# Office hours: the Stern polarisability, from a sum over states to a two-valley AlAs well

**Lecturer:** Conventions first. The electrons are free in the plane at zero temperature, with $\varepsilon_k=\hbar^2k^2/2m$ and a degeneracy $g$ that counts spin and valleys. A potential energy $U e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ produces the density change $\delta n=\chi_0U$, where

$$\chi_0(q,\omega)=\frac gA\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}+i0^+}.$$

Here $A$ is the area, $f$ the occupation, $q>0$ and $\omega\ge0$. Further, $v_F=\hbar k_F/m$, $n=gk_F^2/4\pi$ and $D_0=gm/2\pi\hbar^2$, the density of states per area.

## Problem 1. Keep one Fermi disk

*Write $\chi_0$ as an integral over the filled disk alone.*

**Student:** There are two displaced disks in the numerator. Don't I need their overlap?

**Lecturer:** No. Treat the two terms separately. In the second, substitute $\mathbf k\to-\mathbf k-\mathbf q$. Its occupation becomes $f_{\mathbf k}$, and the two energies trade places. With

$$\Delta=\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}=\frac{\hbar^2}{m}\left(\frac{q^2}{2}+kq\cos\theta\right)$$

this gives

$$\chi_0=g\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\left[\frac1{\hbar\omega-\Delta+i0^+}-\frac1{\hbar\omega+\Delta+i0^+}\right].$$

Take $\hbar^2q/m$ out of each denominator and define

$$\nu_\pm=\frac{\omega}{qv_F}\pm\frac{q}{2k_F}.$$

The bracket becomes

$$\frac{m}{\hbar^2q}\left[\frac1{k_F\nu_--k\cos\theta+i0^+}-\frac1{k_F\nu_++k\cos\theta+i0^+}\right].$$

Shifting $\theta$ by $\pi$ in the second term turns $+k\cos\theta$ into $-k\cos\theta$. Both terms now need the same integral.

## Problem 2. Integrate over the disk

*For complex $a$ with $\mathrm{Im}\,a>0$, find*

$$J(a)=\int_0^{k_F}k\,dk\int_0^{2\pi}\frac{d\theta}{a-k\cos\theta}.$$

**Student:** Our $a$ is real, and the denominator can vanish. Why go complex?

**Lecturer:** The $i0^+$ puts $a$ just above the real axis. We integrate where nothing vanishes and take the limit last.

Set $z=e^{i\theta}$. The angular integral becomes

$$\oint\frac{2i\,dz}{k(z-z_+)(z-z_-)},\qquad z_\pm=\frac{a\pm s}{k},\qquad s(k)=\sqrt{a-k}\,\sqrt{a+k},$$

with principal roots.

**Student:** Which pole is inside the unit circle?

**Lecturer:** For large $|a|$, $z_-\approx k/2a$ is inside. A pole on the circle would require $a=k\cos\theta$, which is real, so $z_-$ stays inside throughout the upper half-plane. Since $z_+z_-=1$, $z_+$ stays outside. The residue at $z_-$ gives $2\pi/s$.

For the radial part, $ds/dk=-k/s$ and $s(0)=a$. Hence

$$J(a)=2\pi\left[a-\sqrt{a-k_F}\,\sqrt{a+k_F}\right].$$

## Problem 3. Return to the real axis

*Assemble $\chi_0(q,\omega)$.*

**Lecturer:** Let $a\to k_F\nu+i0^+$. The product of roots tends to $k_F\Psi(\nu)$, with

$$\Psi(\nu)=\begin{cases}\mathrm{sgn}(\nu)\sqrt{\nu^2-1},&|\nu|>1\\ i\sqrt{1-\nu^2},&|\nu|\le1.\end{cases}$$

**Student:** Where does the sign function come from? A square root is positive.

**Lecturer:** For $\nu<-1$ both radicands are negative, and each root contributes a factor $i$. Their product supplies the minus sign.

Insert $J$ for both terms:

$$\chi_0=\frac{g}{(2\pi)^2}\,\frac{m}{\hbar^2q}\,2\pi k_F\left[\nu_--\Psi(\nu_-)-\nu_++\Psi(\nu_+)\right].$$

Because $\nu_--\nu_+=-q/k_F$,

$$\boxed{\chi_0(q,\omega)=-D_0\left\{1+\frac{k_F}{q}\left[\Psi(\nu_-)-\Psi(\nu_+)\right]\right\}}$$

## Problem 4. Two limits

*Find $\chi_0(q,0)$, and the leading behaviour for $q\to0$ at fixed $\omega>0$.*

**Lecturer:** At $\omega=0$, $\nu_\pm=\pm q/2k_F$. For $q\le2k_F$ the two values of $\Psi$ are equal and cancel. For $q>2k_F$ they are opposite and add:

$$\chi_0(q,0)=\begin{cases}-D_0,&q\le2k_F\\-D_0\left[1-\sqrt{1-4k_F^2/q^2}\right],&q>2k_F.\end{cases}$$

**Student:** I object to the first line. A uniform potential exerts no force, so the response should vanish as $q\to0$.

**Lecturer:** It does if $\omega$ is held fixed. Then both $\nu_\pm$ grow without bound, and $\Psi(\nu)\approx\nu-1/2\nu$. So

$$\Psi(\nu_-)-\Psi(\nu_+)\approx-\frac q{k_F}-\frac{q}{2k_F\,\nu_+\nu_-},\qquad \chi_0\approx\frac{D_0}{2\nu_+\nu_-}\approx\frac{D_0v_F^2q^2}{2\omega^2}=\frac{nq^2}{m\omega^2}.$$

The static result takes $\omega\to0$ first, and the two limits do not commute.

## Problem 5. Elliptical valleys

*A valley has masses $m_x$ and $m_y$ along the axes. Find its polarisability.*

**Student:** Can't I put an average mass into the boxed formula and set $g=4$ for two valleys?

**Lecturer:** With the geometric mean $\sqrt{m_xm_y}$ the density of states would come out right, but the wave-vector dependence would not. Let $m_d=\sqrt{m_xm_y}$ and rescale

$$k_x=\sqrt{m_x/m_d}\,K_x,\qquad k_y=\sqrt{m_y/m_d}\,K_y.$$

The energy becomes $\hbar^2K^2/2m_d$, and the area element is unchanged because the two factors multiply to 1. The boxed formula therefore holds for each valley with $g=2$, $m=m_d$ and $q$ replaced by

$$Q=\sqrt{m_d\left(\frac{q_x^2}{m_x}+\frac{q_y^2}{m_y}\right)}.$$

If the potential does not mix valleys, their density changes add, and so do their polarisabilities.

**Student:** So two crossed ellipses give two static onsets?

**Lecturer:** For $\mathbf q$ along an axis and unequal masses, yes. Along the diagonal $q_x=q_y$, both valleys have the same $Q$, and the onsets merge.

## Problem 6. The two-valley AlAs well

*An AlAs well holds 5 × 10¹¹ $\mathrm{cm^{-2}}$ electrons, shared equally by two crossed valleys. Take $\mathbf q$ along $x$. Find (a) the static onsets, (b) the static dielectric function at $q=2k_F$, and (c) the polarisability at $q=k_F/2$ and $\hbar\omega=$ 1.5 meV.*

**Lecturer:** The model needs assumed masses: $m_l=$ 1 and $m_t=$ 0.2 free-electron masses. Valley A has $m_l$ along $x$ and $m_t$ along $y$; valley B has them exchanged. We also assume a sheet of zero thickness at zero temperature, and a potential that does not mix valleys.

Both valleys have $m_d=\sqrt{m_lm_t}=$ 0.447 free-electron masses. Each holds $n/2=k_F^2/2\pi$, where $k_F$ is the radius of the rescaled disk. Thus $k_F=\sqrt{\pi n}=$ 0.125 $\mathrm{nm^{-1}}$, and $E_F=\hbar^2k_F^2/2m_d=$ 1.34 meV. The density of states per valley is $D_v=m_d/\pi\hbar^2=$ 1.87 $\mathrm{eV^{-1}\,nm^{-2}}$, and $D_0=2D_v$.

**(a)** The condition $Q=2k_F$ gives

- valley B: $q=2k_F\sqrt{m_t/m_d}=$ 0.168 $\mathrm{nm^{-1}}$
- valley A: $q=2k_F\sqrt{m_l/m_d}=$ 0.375 $\mathrm{nm^{-1}}$

The condition $Q=2k_F$ also gives the static onsets for other directions of $\mathbf q$, plotted here against its angle to the $x$ axis, with the density fixed at 5 × 10¹¹ $\mathrm{cm^{-2}}$ and the masses at $m_l=$ 1 and $m_t=$ 0.2 free-electron masses. The two onsets are farthest apart along the axes and merge on the diagonal, at $q=$ 0.216 $\mathrm{nm^{-1}}$. Beyond the diagonal the valleys trade places, and valley A has the lower onset.

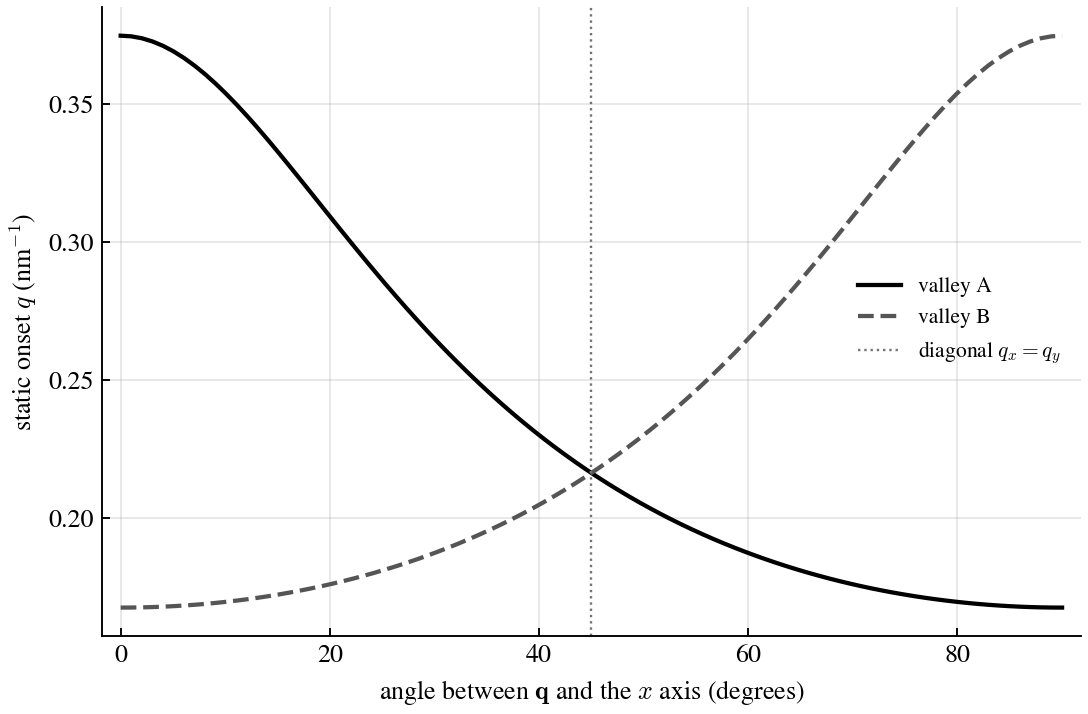

**(b)** The wave vector $q=2k_F$ lies between the onsets. Valley A still gives $-D_v$. In valley B, $4k_F^2/Q^2=m_t/m_d$, so

$$\frac{\chi_0}{D_0}=-\frac12\left[2-\sqrt{1-\frac{m_t}{m_d}}\right],$$

which is −0.628.

**Student:** The circular formula gives $-1$ there. Does it matter for screening?

**Lecturer:** Use the random-phase approximation. The sheet's Coulomb interaction is $v(q)=e^2/2\epsilon_0\kappa q$. The total potential energy obeys $U=U_{\rm ext}+v\chi_0U$, so $U=U_{\rm ext}/\epsilon$ with $\epsilon=1-v\chi_0$. For the uniform background we adopt the compiled static constant of bulk AlAs, $\kappa=$ 10.06 (Ioffe Institute, 300 K). Then $e^2D_0/2\epsilon_0\kappa=$ 3.36 $\mathrm{nm^{-1}}$, and $\epsilon(2k_F,0)=$ 9.42. The circular formula with the same $D_0$ and $k_F$ would give 14.4, and so would overstate the screening in this model.

**(c)** For each valley,

$$\nu_\pm=\frac{\hbar\omega}{2E_F}\frac{k_F}{Q}\pm\frac{Q}{2k_F}.$$

| Valley | $\nu_-$ | $\nu_+$ | $\mathrm{Re}\,\chi_0/D_v$ | $\mathrm{Im}\,\chi_0/D_v$ |
|---|---|---|---|---|
| A | 1.51 | 1.84 | 0.252 | 0 |
| B | 0.376 | 1.12 | −0.315 | −1.24 |

**Student:** Same density, same $m_d$, yet one valley has no imaginary part?

**Lecturer:** In valley A both arguments exceed 1, so both $\Psi$ are real. In valley B, $\nu_-$ lies between $-1$ and 1, so $\Psi(\nu_-)$ is imaginary. The sum is $\chi_0/D_v=$ −0.0637 $+\,i\,($−1.24$)$: at this wave vector and frequency, valley B supplies the whole imaginary part.